# Thermal deviation of the Hall conductivity for sharp Landau levels at fixed chemical potential

**Student:** At any temperature above zero, the levels above the gap hold some electrons and the levels below it have some holes. How close to an integer multiple of $e^2/h$ can the Hall conductivity be?

**Lecturer:** We can calculate that from four premises.

1. Spinless, non-interacting electrons of mass $m$ and charge $-e$, with $e>0$, move in the $xy$ plane. There is no disorder, so the Landau levels are sharp. We calculate the current density in the bulk.
2. The magnetic field is $\mathbf B=-B\hat{\mathbf z}$ with $B>0$, and $\sigma_{xy}$ is defined by $j_x=\sigma_{xy}\mathcal E$ for an electric field $\mathcal E$ along $y$. This orientation will make $\sigma_{xy}$ positive.
3. A reservoir fixes the temperature $T$ and the chemical potential $\mu$. A state of energy $E$ has the occupation $f(E)=1/(e^{(E-\mu)/k_BT}+1)$.
4. The electric field is weak and uniform, and it is switched on slowly, so that each state keeps the occupation it had at $\mathcal E=0$.

## The current of one level

**Student:** Occupations alone do not give a current. Why should an electron excited to a high level carry the same Hall current as one in the lowest level?

**Lecturer:** Because the two drift at the same velocity. Choose the vector potential $\mathbf A=(By,0,0)$, whose curl is $-B\hat{\mathbf z}$. The momentum $p_x=\hbar k$ is conserved, and at given $k$ the Hamiltonian is

$$H=\frac{p_y^2}{2m}+\frac{(\hbar k+eBy)^2}{2m}+e\mathcal Ey .$$

With the cyclotron frequency $\omega_c=eB/m$, completing the square in $y$ gives

$$H=\frac{p_y^2}{2m}+\frac{m\omega_c^2}{2}(y-y_k)^2-\frac{\hbar k\mathcal E}{B}-\frac{m\mathcal E^2}{2B^2},\qquad y_k=-\frac{\hbar k}{eB}-\frac{m\mathcal E}{eB^2}.$$

This is a harmonic oscillator centred at $y_k$, plus a constant. Its eigenvalues are

$$E_{nk}=E_n-\frac{\hbar k\mathcal E}{B}-\frac{m\mathcal E^2}{2B^2},\qquad E_n=\left(n+\tfrac12\right)\hbar\omega_c,\quad n=0,1,2,\dots$$

The velocity operator is $v_x=\partial H/\partial(\hbar k)$. By the Hellmann–Feynman theorem its expectation value is

$$\langle v_x\rangle=\frac1\hbar\frac{\partial E_{nk}}{\partial k}=-\frac{\mathcal E}{B},\tag{1}$$

which contains neither $n$ nor $k$.

Next count the states. With a periodic length $L_x$, the allowed values of $k$ are $2\pi/L_x$ apart, so the centres $y_k$ are $h/(eBL_x)$ apart. Each level therefore has $eB/h$ states per unit area, and the electron density is $n_s=(eB/h)\sum_nf(E_n)$. The current density is $j_x=(-e)\,n_s\,(-\mathcal E/B)$, so

$$\sigma_{xy}=\frac{en_s}{B}=\frac{e^2}{h}\sum_{n=0}^\infty f(E_n).\tag{2}$$

## Particles and holes

**Student:** That sum is not an integer. Where does the integer come from?

**Lecturer:** From the number of levels below $\mu$. Let that number be $\nu\ge1$, and measure $\mu$ from the middle of the gap between the levels $\nu-1$ and $\nu$:

$$\mu=\nu\hbar\omega_c+\delta\mu,\qquad|\delta\mu|<\tfrac12\hbar\omega_c .$$

Call the width of the gap $\Delta$, here $\Delta=\hbar\omega_c$, and abbreviate

$$b=\frac{\Delta}{k_BT},\qquad x=\frac{\delta\mu}{k_BT},\qquad q=e^{-b/2},\qquad g(z)=\frac1{e^z+1}.$$

The quantity we want is the deviation $D=\sigma_{xy}h/e^2-\nu$. Subtract 1 from each of the lowest $\nu$ terms of (2):

$$D=\sum_{n\ge\nu}f(E_n)-\sum_{n<\nu}\bigl[1-f(E_n)\bigr].$$

The first sum counts particles above the gap, and the second counts holes below it. The level $n=\nu+j$ lies $(j+\frac12)\Delta-\delta\mu$ above $\mu$. The level $n=\nu-1-j$ lies $(j+\frac12)\Delta+\delta\mu$ below $\mu$. Since $1-g(-z)=g(z)$,

$$D=\sum_{j=0}^{\infty}g\bigl((j+\tfrac12)b-x\bigr)-\sum_{j=0}^{\nu-1}g\bigl((j+\tfrac12)b+x\bigr).\tag{3}$$

The particle sum is infinite. The hole sum stops, because the spectrum has a lowest level.

**Student:** I could keep $j=0$ in each sum and replace $g(z)$ by $e^{-z}$. But near $x=0$ I would be subtracting two nearly equal approximations, and their errors might be larger than their difference.

**Lecturer:** Then subtract first and approximate afterwards. Using $g(z)=\frac12[1-\tanh(z/2)]$, a particle term and the hole term with the same $j$ combine into

$$P(z,x)\equiv g(z-x)-g(z+x)=\tfrac12\left[\tanh\frac{z+x}{2}-\tanh\frac{z-x}{2}\right],$$

with $z=(j+\frac12)b$. Now apply $\tanh u-\tanh w=\sinh(u-w)/(\cosh u\cosh w)$ and $2\cosh u\cosh w=\cosh(u+w)+\cosh(u-w)$:

$$P(z,x)=\frac{\sinh x}{\cosh z+\cosh x}=\frac{2e^{-z}\sinh x}{1+2e^{-z}\cosh x+e^{-2z}}.\tag{4}$$

There are $\nu$ such pairs, and the particle terms with $j\ge\nu$ have no partner. With no approximation made, (3) becomes

$$D=S+R,\qquad S=\sum_{j=0}^{\nu-1}P\bigl((j+\tfrac12)b,\,x\bigr),\qquad R=\sum_{j=\nu}^{\infty}g\bigl((j+\tfrac12)b-x\bigr).\tag{5}$$

Every pair carries the factor $\sinh x$, so the cancellation you were worried about has been carried out in closed form.

## The low-temperature form and its error

**Student:** There are still infinitely many terms. Before you drop any, I want a bound on them.

**Lecturer:** Take $S$ first, with $x\ne0$. All its terms have the sign of $x$, so keeping the first pair alone gives a lower bound on $|S|$. For an upper bound, replace the denominator in the last form of (4) by 1 and extend the sum to infinity. Since $e^{-z}=q^{2j+1}$, this gives a geometric series of ratio $q^2$. Hence

$$\frac1{1+2q\cosh x+q^2}\le\frac{S}{2q\sinh x}<\frac1{1-q^2}.\tag{6}$$

Treat $R$ in the same way. Its terms are positive, and the first is $r/(1+r)$ with $r=q^{2\nu+1}e^x$. The inequality $g(z)<e^{-z}$ again gives a geometric series, so

$$\frac1{1+r}<\frac Rr<\frac1{1-q^2}.\tag{7}$$

One parameter controls both bounds:

$$\varepsilon=qe^{|x|}=\exp\left(-\frac{\Delta/2-|\delta\mu|}{k_BT}\right).$$

Indeed $2q\cosh x\le2\varepsilon$, $q^2\le\varepsilon^2$ and $r\le\varepsilon^3$. The condition $\varepsilon\ll1$ says that the level nearest to $\mu$ is many $k_BT$ away from it. Under that condition both ratios tend to 1, and

$$\boxed{\;\frac{h}{e^2}\sigma_{xy}-\nu\simeq2e^{-\hbar\omega_c/2k_BT}\sinh\frac{\delta\mu}{k_BT}+e^{-(\nu+1/2)\hbar\omega_c/k_BT}\,e^{\delta\mu/k_BT}\;}\tag{8}$$

Each of the two terms has a relative error of at most order $\varepsilon$.

**Student:** Then the second term can be smaller than the error of the first. Why keep it?

**Lecturer:** By (6), the error of the first term is proportional to $\sinh x$, so it vanishes at midgap together with the term itself. The ratio of the second term to the first is

$$\frac{r}{2q\sinh x}=\frac{e^{-\nu b}}{1-e^{-2x}}.$$

For $|x|\gg e^{-\nu b}$ this ratio is small in magnitude, and

$$D\simeq2e^{-\hbar\omega_c/2k_BT}\sinh\frac{\delta\mu}{k_BT}.\tag{9}$$

If also $|x|\gg1$, the magnitude of (9) reduces to $\varepsilon$. The activation energy is then the distance from $\mu$ to the nearest level.

At $\delta\mu=0$, on the other hand, each of the $\nu$ pairs vanishes at every temperature. What remains is $R$, and (7) gives

$$D\simeq e^{-(\nu+1/2)\hbar\omega_c/k_BT}\qquad(\delta\mu=0).\tag{10}$$

The activation energy is now the distance from midgap to the level $n=2\nu$. That is the lowest level whose mirror image about $\mu$ would lie below the bottom of the spectrum.

**Student:** But (2) says $\sigma_{xy}=en_s/B$, with no temperature in it. If I fix the density at $\nu eB/h$, the deviation is zero. Isn't that a contradiction?

**Lecturer:** Fixing the density replaces premise 3. At fixed $\mu$, electrons pass to and from the reservoir, and $D$ is the excess density in units of $eB/h$. At fixed density, $\mu$ has to move to the zero of $D$.

There is a single such zero, because every occupation rises strictly with $\mu$. It lies below midgap, because $D=R>0$ at $x=0$. Setting (8) to zero gives $e^{-2x}-1\simeq e^{-\nu b}$, so for $q\ll1$ the zero is at

$$\delta\mu_0\simeq-\tfrac12k_BT\,e^{-\nu\hbar\omega_c/k_BT}.\tag{11}$$

## Unequal spacing: the graphene gap at ν = 2

**Student:** Your pairing used equal spacing. For the $\nu=2$ gap of graphene, can I still put $\nu=2$ into (10) and get $e^{-5b/2}$?

**Lecturer:** No, the pairing has to be redone with the new spectrum. Define the graphene model as four independent copies, for two spin states and two valleys, of a massless Dirac Hamiltonian with an assumed velocity $v$:

$$H=v\begin{pmatrix}0&\pi_x-i\pi_y\\\pi_x+i\pi_y&0\end{pmatrix},\qquad\boldsymbol\pi=\mathbf p+e\mathbf A .$$

The model has no Zeeman or valley splitting, no disorder and no interactions. Premises 2 to 4 stay in force.

In our gauge $[\pi_x,\pi_y]=i\hbar eB$. The operator $a=(\pi_x+i\pi_y)/\sqrt{2\hbar eB}$ therefore obeys $[a,a^\dagger]=1$, and

$$H=\Delta\begin{pmatrix}0&a^\dagger\\a&0\end{pmatrix},\qquad\Delta=v\sqrt{2\hbar eB}.$$

Let $|n\rangle$ be the number states of $a^\dagger a$. The spinor $(|0\rangle,0)$ has energy zero. For $n\ge1$, the spinors $(|n\rangle,\pm|n-1\rangle)/\sqrt2$ have energies $\pm\sqrt n\,\Delta$. With a signed index the spectrum is

$$E_n=\operatorname{sgn}(n)\sqrt{|n|}\,\Delta,\qquad n=0,\pm1,\pm2,\dots\tag{12}$$

The gap between $n=0$ and $n=1$ has the width $\Delta$, and I define $b$ and $q$ with this $\Delta$ from now on.

**Student:** You obtained the drift velocity by completing a square, and there is no square here. You also have infinitely many filled levels, so the sum in (2) diverges.

**Lecturer:** For the drift, use first-order perturbation theory in $e\mathcal Ey$. The position operator is

$$y=-\frac{\hbar k}{eB}+\sqrt{\frac{\hbar}{2eB}}\,(a+a^\dagger).$$

The operator $a+a^\dagger$ has zero expectation value in each of our spinors, because each component is a single number state. The energy shift is thus $-\hbar k\mathcal E/B$, and (1) holds to first order in $\mathcal E$. The centres are spaced as before, so each copy has $eB/h$ states per unit area in each level.

The divergence calls for one more premise: $\sigma_{xy}=0$ at $\mu=0$, where electrons and holes are mirror images of each other. We then count occupations relative to $f_0$, the Fermi function at $\mu=0$:

$$\frac h{e^2}\sigma_{xy}=4\sum_{n=-\infty}^{\infty}\bigl[f(E_n)-f_0(E_n)\bigr].$$

Group the level $n$ with the level $-n$, and use $f_0(0)=\frac12$ and $f_0(E)+f_0(-E)=1$. This gives

$$\frac h{e^2}\sigma_{xy}=2+4\sum_{n\ge1}f(E_n)-4\sum_{\ell\ge0}\bigl[1-f(E_{-\ell})\bigr].$$

The constant 2 is the value for $T\to0$ with $\mu$ between the levels $0$ and $1$, so this is the $\nu=2$ gap. Put $\mu=\Delta/2+\delta\mu$ and $D=\sigma_{xy}h/e^2-2$. The level $n\ge1$ lies $(\sqrt n-\frac12)\Delta$ above midgap, and the level $-\ell$ lies $(\sqrt\ell+\frac12)\Delta$ below it. The two levels that border the gap form a pair of the type (4), so

$$D=4P(b/2,x)+4Q,\tag{13}$$

$$Q=\sum_{n\ge2}g\bigl((\sqrt n-\tfrac12)b-x\bigr)-\sum_{\ell\ge1}g\bigl((\sqrt\ell+\tfrac12)b+x\bigr).\tag{14}$$

**Student:** Now both sums are infinite, so every particle level has a hole level to pair with. Why doesn't $Q$ vanish at midgap?

**Lecturer:** Match $n=\ell+1$ with $\ell$ and compare their distances from midgap. For $\ell\ge1$ we have $\sqrt{\ell+1}-\sqrt\ell<1$, and therefore

$$\sqrt{\ell+1}-\tfrac12<\sqrt\ell+\tfrac12 .$$

In each of these pairs the particle level is the nearer one. Since $g$ decreases, each pair contributes a positive amount at $x=0$, and $Q>0$ there. The first pair cancels because midgap is by definition halfway between its two levels. The cancellation of the further pairs in (5) was a consequence of equal spacing.

**Student:** The levels also crowd together as $n$ grows, so your geometric series is gone. Could the many distant levels outweigh the near ones?

**Lecturer:** Bound them by an integral. The function $e^{-b\sqrt t}$ decreases with $t$, and the substitution $t=u^2$ gives

$$\sum_{n>N}e^{-b\sqrt n}<\int_{\sqrt N}^\infty2u\,e^{-bu}\,du=\frac{2\,(1+b\sqrt N)}{b^2}\,e^{-b\sqrt N}\equiv\tau_N .\tag{15}$$

With $g(z)<e^{-z}$, the particle terms beyond $N$ add up to less than $e^{b/2+x}\tau_N$, and the hole terms beyond $N$ to less than $e^{-b/2-x}\tau_N$. Both sums converge.

Apply these bounds with $N=3$ for the particles and $N=1$ for the holes. For large $b$ at fixed $x$, the level $n=2$ then dominates $Q$, at the distance $(\sqrt2-\frac12)\Delta$ from midgap. The next level is $n=3$, whose relative weight is $e^{-(\sqrt3-\sqrt2)b}$. Expanding the first pair with (4) as before, we obtain

$$\boxed{\;\frac h{e^2}\sigma_{xy}-2\simeq8e^{-\Delta/2k_BT}\sinh\frac{\delta\mu}{k_BT}+4e^{-(\sqrt2-1/2)\Delta/k_BT}\,e^{\delta\mu/k_BT}\;}\tag{16}$$

The first term is (9), with $\Delta$ in place of $\hbar\omega_c$ and a factor 4 for the four copies. The midgap remainder has the activation energy $(\sqrt2-\frac12)\Delta$, in place of the $\frac52\Delta$ you proposed. Setting (16) to zero gives $e^{-2x}-1\simeq e^{-(\sqrt2-1)b}$, so the zero of $D$ is at

$$\delta\mu_0\simeq-\tfrac12k_BT\,e^{-(\sqrt2-1)\Delta/k_BT}.\tag{17}$$

## Numerical illustration

**Student:** Those forms need large $b$. How do they compare with the full sums at 29 T and 300 K?

**Lecturer:** Take an assumed velocity $v$ of 10⁶ m/s, so that the numbers belong to our model. The gap $\Delta$ is 195 meV and $k_BT$ is 25.9 meV. Then $b$ is 7.56 and $q$ is 0.0228.

I evaluate (13) and (14) with both sums cut off at the index 30. By (15), the resulting error in $D$ is less than $4e^{b/2+|x|}\tau_{30}$, which is at most 1.3 × 10⁻¹⁵ for the entries below.

| $\delta\mu$ (meV) | First pair, $4P$ | Other levels, $4Q$ | Deviation $D$ | $8q\sinh x$ |
|---|---|---|---|---|
| −40 | −0.368 | 7.04 × 10⁻⁴ | −0.368 | −0.410 |
| −10 | −0.0690 | 0.00292 | −0.0661 | −0.0725 |
| 0 | 0 | 0.00436 | 0.00436 | 0 |
| 10 | 0.0690 | 0.00645 | 0.0755 | 0.0725 |
| 40 | 0.368 | 0.0206 | 0.389 | 0.410 |

In the four rows away from midgap, the first pair is larger in magnitude than all the other levels together. The hyperbolic-sine term alone differs from $D$ there by up to 11 percent. In the outer rows the parameter $\varepsilon$ is 0.107.

**Student:** At midgap that term gives nothing, and my guess $e^{-5b/2}$ gives 6.2 × 10⁻⁹. The full sum gives 0.00436. Does the second term of (16) account for it?

**Lecturer:** That term, which comes from the level $n=2$, is 0.00399. Including the level $n=3$ multiplies it by $1+e^{-(\sqrt3-\sqrt2)b}$ and gives 0.00435, within one percent of the full sum.

With the chemical potential held at midgap, the model therefore has a Hall conductivity of 2.0044 $e^2/h$, which is 0.22 percent above the quantised value. To recover $2e^2/h$, the chemical potential must lie 0.63 meV below midgap according to the root of (13), or 0.56 meV below it according to the low-temperature form (17).

The deviation falls much more steeply on cooling at midgap than at $\delta\mu=40$ meV, as the plot of $D$ against $b$ for the graphene model at 29 T shows. At large $b$ the slopes give the activation energies, $(\sqrt2-\frac12)\Delta$ at midgap, where the first pair cancels, and $\Delta/2-\delta\mu$ above it. In both cases the low-temperature form (16) approaches the full sum (13) as $b$ grows.

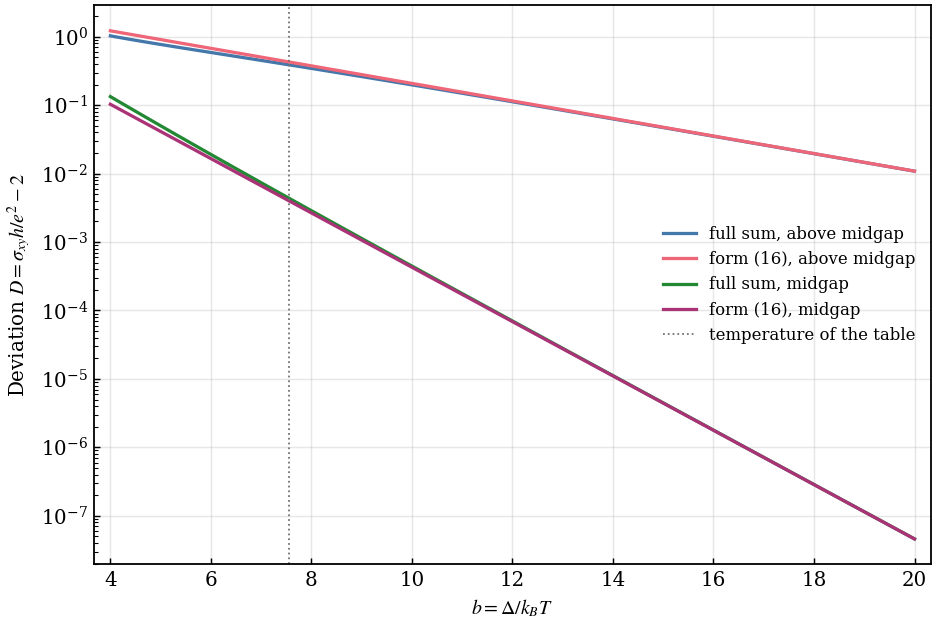

